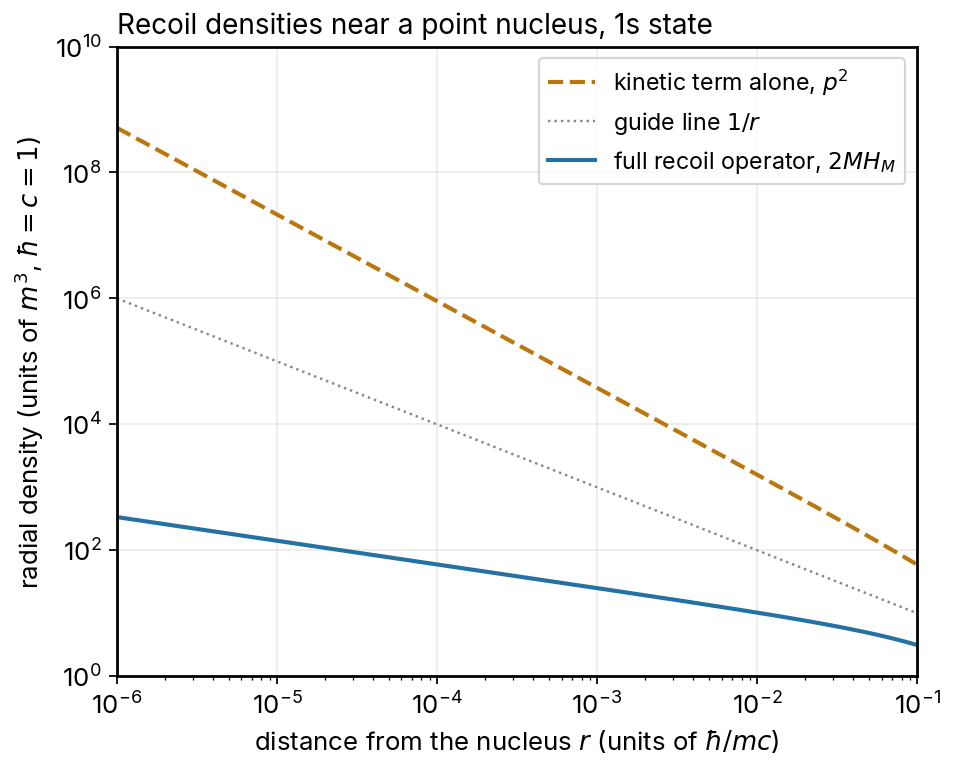

**Figure 1.** Nuclear recoil in the lowest (1s) state of one electron bound to a point nucleus, from the exact solution of the Dirac equation for a fixed nucleus. Dashed: contribution of the kinetic term $p^2$ at each distance $r$. Solid: the same after adding the magnetic interaction with the moving nucleus. Both curves show recoil energy per unit distance, multiplied by $2M$; further QED recoil terms are omitted. Dotted: $1/r$. $m$ and $M$ are the electron and nuclear masses.

The coupling strength $a=Z\alpha$ (nuclear charge number times fine-structure constant) is not marked in Fig. 1, but the slopes reveal it. Close to the nucleus the electron's radial probability density grows as $r^{2\gamma}$, with $\gamma=\sqrt{1-a^2}$. The kinetic term multiplies this by $a^2/r^2$. The magnetic term cancels that factor and leaves the weaker $2a\gamma/r$, so the solid curve follows $r^{2\gamma-1}$. Between $r=10^{-6}$ and $10^{-2}$ it falls by about 1.5 decades over four, a slope of $-0.38$. Hence $\gamma\approx0.31$ and $a\approx0.95$.

The heights provide a second test. At small $r$, the ratio of dashed to solid, multiplied by $r$, should equal $a/2\gamma\approx1.5$; the two curves at the left edge confirm this within reading accuracy.

The dotted line adds a bound that needs no measurement. A density as steep as $1/r$ or steeper encloses infinite area towards $r=0$, and the $p^2$ density is that steep only if $\gamma\le\tfrac12$, or $a\ge0.866$. Comparing the dashed and dotted slopes therefore already places the system in the strong-coupling range, where only the combined density has a finite area.

With $\alpha\approx1/137$, the result means $Z\approx130$, beyond the known elements. The point nucleus is also a model: a real heavy nucleus has a radius of roughly $0.02\,\hbar/mc$, so the straight stretch used here would lie inside it.